# Threshold tail from Gaussian placement and exponential noise

A programmed level whose thresholds are placed with a Gaussian spread $s$ about a voltage $\mu$, and are then raised by an independent exponential shift of mean $L$, has the far upper tail

$$P(V>\mu+v)\simeq\exp\left(-\frac{v}{L}+\frac{s^2}{2L^2}\right),\qquad v\gg\frac{s^2}{L}.\tag{1}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $v\to\infty$ at fixed $s$ and $L$.

### 1. At "a programmed level": the premises

Write the threshold voltage of a cell drawn at random from the level as

$$V=\mu+G+X.$$

The constant $\mu$ is the centre of the placement, $G$ is the placement error left by programming, and $X$ is the noise shift at the moment of reading. A positive shift means a higher threshold. Three premises define the model.

- **Placement.** $G$ is Gaussian with mean zero and standard deviation $s>0$. Its density is $\rho(g)=e^{-g^2/2s^2}/(s\sqrt{2\pi})$ for all real $g$.
- **Noise.** Each cell carries one shift $X\ge0$, with density $e^{-x/L}/L$ for $x\ge0$. The mean $L>0$ is the same for all cells.
- **Independence.** The distribution of $X$ does not depend on the value taken by $G$.

The quantity sought is

$$T(v)=P(V>\mu+v)=P(G+X>v).$$

Let a read reference stand at $\mu+v$, and count a cell of this level as misread when its threshold lies above the reference. Then $T(v)$ is the probability of that error for one cell in one read.

The standard Gaussian density and its two tail areas are written

$$\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad Q(y)=\int_y^\infty\varphi(t)\,dt,\qquad \Phi(y)=1-Q(y),$$

so that $Q(y)=\tfrac12\operatorname{erfc}(y/\sqrt2)$. Three dimensionless variables are defined by

$$u=\frac{v}{s},\qquad a=\frac{s}{L},\qquad z=u-a=\frac{v-s^2/L}{s}.$$

### 2. At "independent": why the integral has two pieces

Integrating the noise density from $x$ upward gives the probability that the shift exceeds $x$:

$$S(x)=P(X>x)=\begin{cases}e^{-x/L},&x\ge0,\\ 1,&x<0.\end{cases}$$

The second branch holds because a shift that cannot be negative exceeds every negative number.

A cell placed at $G=g$ ends above the reference if $X>v-g$. By independence the probability of this is $S(v-g)$, with the same function $S$ for every $g$. The law of total probability then gives

$$T(v)=\int_{-\infty}^{\infty}\rho(g)\,S(v-g)\,dg.\tag{2}$$

The argument of $S$ changes sign at $g=v$, so the integral splits there:

$$T(v)=\int_v^\infty\rho(g)\,dg+\int_{-\infty}^{v}\rho(g)\,e^{-(v-g)/L}\,dg.\tag{3}$$

The first piece counts cells that were placed above the reference, and the substitution $y=g/s$ turns it into $Q(u)$. The second counts cells that were placed below the reference and carried across it by the noise.

### 3. At the exponent: completing the square

The terms that contain $g$ in the exponent of the second integrand combine as

$$-\frac{g^2}{2s^2}+\frac{g}{L}=-\frac{(g-s^2/L)^2}{2s^2}+\frac{s^2}{2L^2}.$$

Expanding the square on the right gives $-g^2/2s^2+g/L-s^2/2L^2$, and the added constant cancels the last of these terms. Restoring the factor $e^{-v/L}$ and the normalisation of $\rho$ yields

$$\rho(g)\,e^{-(v-g)/L}=A(v)\,\rho\!\left(g-\frac{s^2}{L}\right),\qquad A(v)=\exp\left(-\frac{v}{L}+\frac{s^2}{2L^2}\right).\tag{4}$$

The exponential weight thus moves the centre of the Gaussian to $s^2/L$, leaves its width unchanged, and multiplies it by $A(v)$, which is the right side of (1).

Insert (4) in (3) and substitute $y=(g-s^2/L)/s$. The upper limit $g=v$ becomes $y=z$, and the second piece becomes $A(v)\Phi(z)$. For every real $v$, therefore,

$$\boxed{T(v)=Q\!\left(\frac{v}{s}\right)+\exp\left(-\frac{v}{L}+\frac{s^2}{2L^2}\right)\Phi\!\left(\frac{v}{s}-\frac{s}{L}\right).}\tag{5}$$

If $s\to0$ at fixed $v>0$, both $u$ and $z$ tend to infinity, and (5) reduces to the bare noise tail $e^{-v/L}$. If $L\to0$, the second integrand of (3) tends to zero while staying below $\rho(g)$, so dominated convergence leaves the bare placement tail $Q(v/s)$.

### 4. At the sign $\simeq$: the error has one sign and a simple bound

Integrate (4) over all $g$. The displaced Gaussian has unit area, so

$$A(v)=\int_{-\infty}^{\infty}\rho(g)\,e^{-(v-g)/L}\,dg.\tag{6}$$

This is (2) with the exponential branch of $S$ continued into the region $g>v$. There the continued branch is larger than 1, whereas the probability it replaces equals 1. Subtracting (3) from (6) isolates the overcount:

$$A-T=\int_v^\infty\rho(g)\,e^{(g-v)/L}\left[1-e^{-(g-v)/L}\right]dg.$$

Use (4) once more on the factors in front of the bracket, and put $g=v+st$. The relative deficit $\delta$, defined by $T=A(1-\delta)$, becomes

$$\delta=\int_0^\infty\varphi(z+t)\left(1-e^{-at}\right)dt.\tag{7}$$

For $t>0$ the bracket lies strictly between 0 and 1, and the integral of $\varphi(z+t)$ alone is $Q(z)$. Hence

$$0<\delta<Q(z),\qquad\text{that is,}\qquad A\,\Phi(z)<T<A.\tag{8}$$

As $v\to\infty$, $z\to\infty$ and $Q(z)\to0$, so $T/A\to1$. This proves (1). It also proves that the right side of (1) is an upper bound on the tail at every $v$. For $v<s^2/2L$ that bound exceeds 1 and places no restriction on a probability.

### 5. At the step from (5) to (1): two changes of opposite sign

Passing from (5) to (1) removes $Q(u)$, which lowers the value, and replaces $\Phi(z)$ by 1, which raises it. Dividing (5) by $A$ displays both changes:

$$\delta=Q(z)-\frac{Q(u)}{A}.\tag{9}$$

Since $\delta$ is positive,

$$Q(u)<A\,Q(z).\tag{10}$$

The Gaussian term is therefore the smaller of the two corrections at every $v$. Keeping it while setting $\Phi=1$ gives $Q(u)+A$, and because $Q(u)+A>A>T$, this sum of a Gaussian tail and an exponential tail lies farther from $T$ than $A$ does.

Setting $g=v$ in (4) gives the identity

$$\varphi(u)=A\,\varphi(z).\tag{11}$$

Now differentiate (9) with respect to $z$ at fixed $a$, using $u=z+a$ and $1/A=e^{az+a^2/2}$. The terms $-\varphi(z)$ and $\varphi(u)/A$ cancel by (11), leaving $d\delta/dz=-aQ(u)/A<0$. A tolerance on $\delta$ that is met at one reference voltage is thus met at all higher ones.

### 6. At $v\gg s^2/L$: how far is far

The bound (8) depends on the distance of $v$ beyond $s^2/L$, counted in units of $s$. For $z\ge0$ and $t\ge0$,

$$\varphi(z+t)=\varphi(z)\,e^{-zt-t^2/2}\le\varphi(z)\,e^{-t^2/2}.\tag{12}$$

Integration over $t$ from 0 to infinity gives $Q(z)\le\tfrac12e^{-z^2/2}$. For a tolerance $0<\varepsilon<\tfrac12$, a sufficient condition for $\delta<\varepsilon$ is then

$$v\ge\frac{s^2}{L}+s\sqrt{2\ln\frac{1}{2\varepsilon}}.\tag{13}$$

The condition can also be stated as a ratio. Put $k=vL/s^2$ and take $k>1$, so that $z=(k-1)a>0$. In (7) use $1-e^{-at}<at$ together with (12) and $\int_0^\infty te^{-t^2/2}dt=1$. The result is

$$\delta<a\,\varphi(z)=\frac{z\,\varphi(z)}{k-1}\le\frac{1}{(k-1)\sqrt{2\pi e}}.\tag{14}$$

The last step holds because $z\varphi(z)$ has the derivative $(1-z^2)\varphi(z)$ and so takes its maximum at $z=1$. A large ratio of $v$ to $s^2/L$ therefore makes $\delta$ small whatever the value of $s/L$, which justifies the condition attached to (1).

At $v=s^2/L$ itself, $z=0$ and (9) gives $\delta=\tfrac12-e^{a^2/2}Q(a)$. As $a\to\infty$ the bracket in (7) tends to 1 for each $t>0$, and this deficit tends to $\tfrac12$. In that limit (1) overstates the tail at $v=s^2/L$ by a factor of 2.

### 7. At $-v/L$: the slope on a logarithmic plot

The density of $V$ at $\mu+v$ is $f(v)=-dT/dv$. Differentiating (5) gives three terms,

$$f(v)=\frac{\varphi(u)}{s}+\frac{A\,\Phi(z)}{L}-\frac{A\,\varphi(z)}{s}.$$

The first and the third cancel by (11), so

$$f(v)=\frac{A\,\Phi(z)}{L}=\frac{T(v)-Q(u)}{L}.\tag{15}$$

Define the local decay length $\lambda$ by $1/\lambda=-d\ln T/dv=f/T$. Equations (5), (10) and (15) give

$$\lambda=L\left[1+\frac{Q(u)}{A\,\Phi(z)}\right],\qquad 0<\frac{\lambda}{L}-1<\frac{Q(z)}{\Phi(z)}.\tag{16}$$

The plot of $\ln T$ against $v$ thus approaches a straight line of slope $-1/L$, whatever the placement spread. A decay length read from its tangent at finite $v$ is larger than $L$, by a fraction that (16) bounds.

### 8. At $s^2/2L^2$: what the prefactor measures

With angle brackets for the average over placements, (6) reads $A=e^{-v/L}\langle e^{G/L}\rangle$. The prefactor is therefore

$$\langle e^{G/L}\rangle=e^{s^2/2L^2}.$$

It exceeds 1 although $G$ has mean zero. Placements at $+g$ and $-g$ are equally likely, and their weights average to $\cosh(g/L)$, which is larger than 1 for $g\ne0$.

The same average governs any other placement distribution that is independent of the noise. Equation (2) can be written $e^{v/L}T(v)=\langle\min(e^{v/L},e^{G/L})\rangle$, and by monotone convergence this rises to $\langle e^{G/L}\rangle$ as $v\to\infty$. Provided that the average is finite, the noise fixes the decay length of the far tail and the placement fixes its height.

For Gaussian placement the prefactor can be absorbed into a displacement:

$$A(v)=\exp\left[-\frac{v-s^2/2L}{L}\right].\tag{17}$$

The far tail is that of a level with no placement spread, moved upward by $s^2/2L$. This displacement is half of the voltage $s^2/L$ that appears in the range condition.

### 9. At the factor of 2 between them: which cells form the tail

By Bayes' theorem, the placement errors of the misread cells have the density $\rho(g)S(v-g)/T(v)$. For $g<v$, equation (4) turns this into

$$\frac{\rho(g-s^2/L)}{1-\delta}.$$

The remaining weight, at $g>v$, is $Q(u)/T$. By (8) and (10) it is less than $Q(z)/\Phi(z)$ and tends to zero. In the far tail, then, the placement errors of the misread cells form a Gaussian of spread $s$ centred at $s^2/L$, and this centre does not follow the reference as $v$ grows.

Their mean can be found at any $v$. Since $g\rho(g)=-s^2\rho'(g)$, an integration by parts moves the derivative onto $S(v-g)$, and the boundary terms vanish with $\rho$. The derivative of $S(v-g)$ with respect to $g$ is minus its derivative with respect to $v$, so (2) gives

$$\langle G\rangle_{\text{misread}}=\frac{1}{T}\int_{-\infty}^{\infty}g\,\rho(g)\,S(v-g)\,dg=\frac{s^2f}{T}=\frac{s^2}{\lambda},\tag{18}$$

which tends to $s^2/L$ by (16).

The factor of 2 follows from two competing weights. For $v>s^2/L$, moving the placement from 0 to $s^2/L$ lowers the Gaussian density by the factor $e^{-s^2/2L^2}$. It also shortens the required noise shift by $s^2/L$, which raises the probability of that shift by $e^{s^2/L^2}$. The product is $e^{s^2/2L^2}$. The condition of large $z$ says that the reference lies many spreads above $s^2/L$, so that the cut at $g=v$ removes the small fraction $Q(z)$ of the displaced Gaussian.

### 10. At $\mu+v$: which mean is the origin

The exponential shift has mean $L$ and variance $L^2$. Means add, and the variances of independent variables add, so the noisy level has

$$\langle V\rangle=\mu+L,\qquad \sigma^2=\operatorname{Var}V=s^2+L^2.$$

The origin in (1) is $\mu$, the mean before the noise is added. If the distance is instead measured from the mean of the noisy level, as $w=v-L$, then

$$P(V>\langle V\rangle+w)\simeq\exp\left(-\frac{w}{L}-1+\frac{s^2}{2L^2}\right).$$

Inserting $w$ in (1) in place of $v$ therefore overstates the far tail by the factor $e$.

A Gaussian with the same mean and variance as $V$ has the tail $T_{\mathrm m}(v)=Q[(v-L)/\sigma]$. For $v\ge L$, the bound on $Q$ that follows from (12) gives $T_{\mathrm m}\le\tfrac12e^{-(v-L)^2/2\sigma^2}$, while $T>A\Phi(z)$ by (8). The first exponent is quadratic in $v$ and that of $A$ is linear, so $T_{\mathrm m}/T\to0$. Matching the first two moments thus understates the far tail by a factor that grows without limit.

### 11. At the inverse problem: the margin for a given error probability

Let $p$, with $0<p<1$, be the allowed error probability per cell and read. Because $f>0$, the tail falls strictly from 1 to 0, and one voltage $v_p$ solves $T(v_p)=p$. Solving $A(v_A)=p$ instead, by means of (17), gives

$$v_A=\frac{s^2}{2L}+L\ln\frac1p.\tag{19}$$

Since $T(v_A)<A(v_A)=p$, a reference at $\mu+v_A$ meets the target. Taking the logarithm of $A(v_p)[1-\delta(v_p)]=A(v_A)$ gives the excess margin,

$$v_A-v_p=-L\ln\left[1-\delta(v_p)\right]>0.\tag{20}$$

The value of $z$ at $v_A$ is

$$z_A=\frac1a\ln\frac1p-\frac a2,$$

and by (8) the error probability there lies between $p\,\Phi(z_A)$ and $p$.

Differentiating (19) at fixed $p$ gives

$$\frac{\partial v_A}{\partial s}=a,\qquad\frac{\partial v_A}{\partial L}=\ln\frac1p-\frac{a^2}{2}=a\,z_A.\tag{21}$$

For $z_A>1$, a small reduction of $L$ therefore lowers $v_A$ more than an equal reduction of $s$ does, by the factor $z_A$.

### 12. Numerical illustration

Take a model level that obeys the three premises, with $s=$ 80 mV and $L=$ 30 mV. Then $a=$ 2.67, and the prefactor $e^{s^2/2L^2}$ is 35.0. The displacement $s^2/2L$ is 107 mV, and the voltage $s^2/L$ is 213 mV. The table compares the full tail (5) with the far tail (1), and gives the deficit (9), its bound (8) and the decay length (16).

| $v$ (mV) | $z$ | $Q(u)$ | $T$ | $A$ | $\delta$ | $Q(z)$ | $\lambda$ (mV) |
|---|---|---|---|---|---|---|---|
| 200 | -0.17 | 0.00621 | 0.0255 | 0.0446 | 0.427 | 0.566 | 39.64 |
| 300 | 1.08 | 8.84 × 10⁻⁵ | 0.00146 | 0.00159 | 0.0837 | 0.139 | 31.94 |
| 400 | 2.33 | 2.87 × 10⁻⁷ | 5.64 × 10⁻⁵ | 5.67 × 10⁻⁵ | 0.00476 | 0.00982 | 30.15 |
| 500 | 3.58 | 2.05 × 10⁻¹⁰ | 2.02 × 10⁻⁶ | 2.02 × 10⁻⁶ | 6.82 × 10⁻⁵ | 1.70 × 10⁻⁴ | 30.00 |

In each row $0<\delta<Q(z)$. The first row lies below $s^2/L$, and there (1) overstates the tail by the factor 1.74. For a tolerance $\varepsilon=$ 0.01, condition (13) guarantees $\delta<\varepsilon$ from 437 mV upward, and solving (9) for $\delta=\varepsilon$ puts the crossing at 378 mV.

Set the target at $p=$ 1 × 10⁻⁶. Equation (19) gives $v_A=$ 521 mV, of which 414 mV is the term $L\ln(1/p)$. At this reference $z_A=$ 3.85, and $v_A$ exceeds the root $v_p$ of the full tail by 6.9 × 10⁻⁴ mV. By (21), the margin changes by 2.67 mV per millivolt of $s$ and by 10.3 mV per millivolt of $L$.

The reference stands 6.51 placement spreads above $\mu$, while by (18) the misread cells were placed on average 213 mV, or 2.67 spreads, above $\mu$. The fraction of them that lay above the reference before the noise was added is 3.7 × 10⁻⁵.

The Gaussian with the same mean and variance has $\sigma=$ 85.4 mV and would put the reference for the same target at $v=$ 436 mV. At that voltage (5) gives an error probability of 1.70 × 10⁻⁵, which is 17.0 times the target. Raising the reference by 85.0 mV, to $v_A=$ 521 mV, brings the model level within the target.

Beyond $s^2/L=$ 213 mV the full tail $T$ closes in from below on the straight line $A$, while the matched Gaussian $T_{\mathrm m}$ and the bare placement tail $Q(v/s)$ fall ever farther beneath it. The figure shows all four against $v$ on a logarithmic probability scale, for $s=$ 80 mV and $L=$ 30 mV. The matched Gaussian reaches the target $p$ already at 436 mV, whereas $T$ and $A$, by then indistinguishable, reach it only at 521 mV.

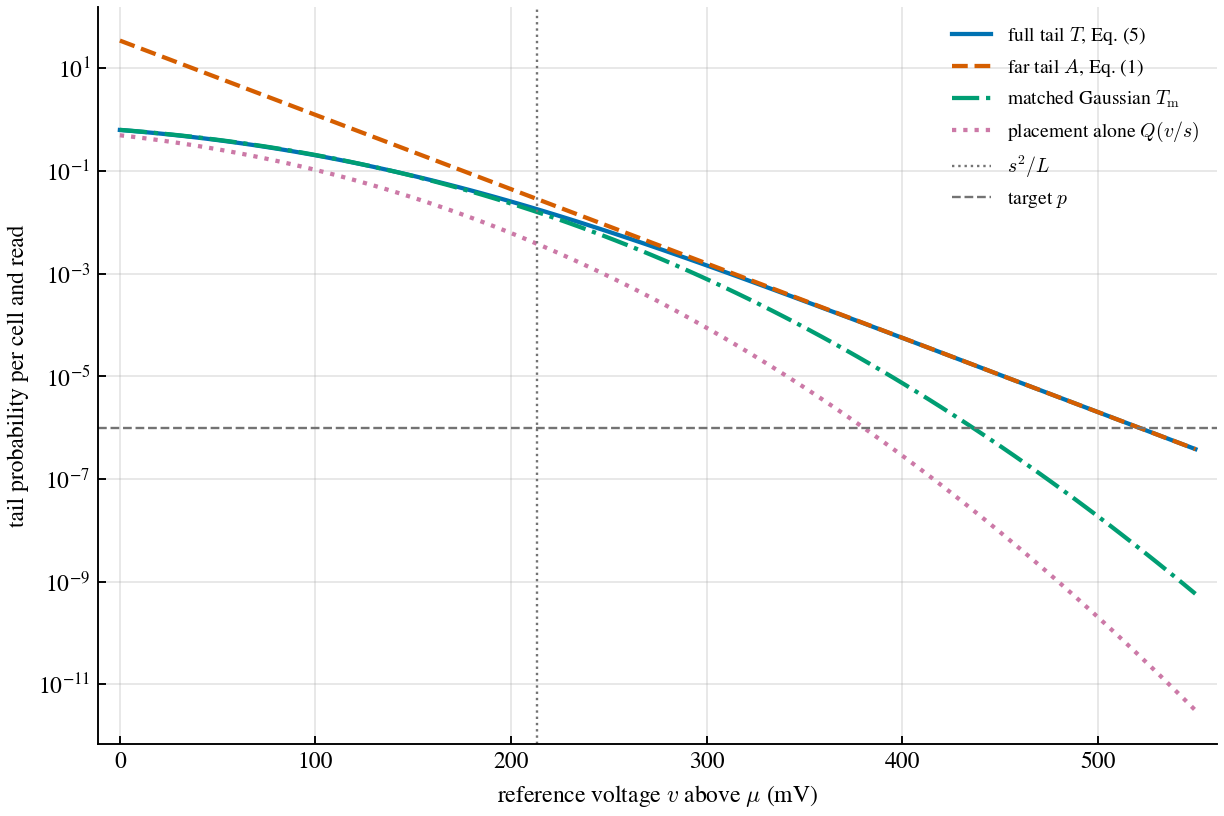

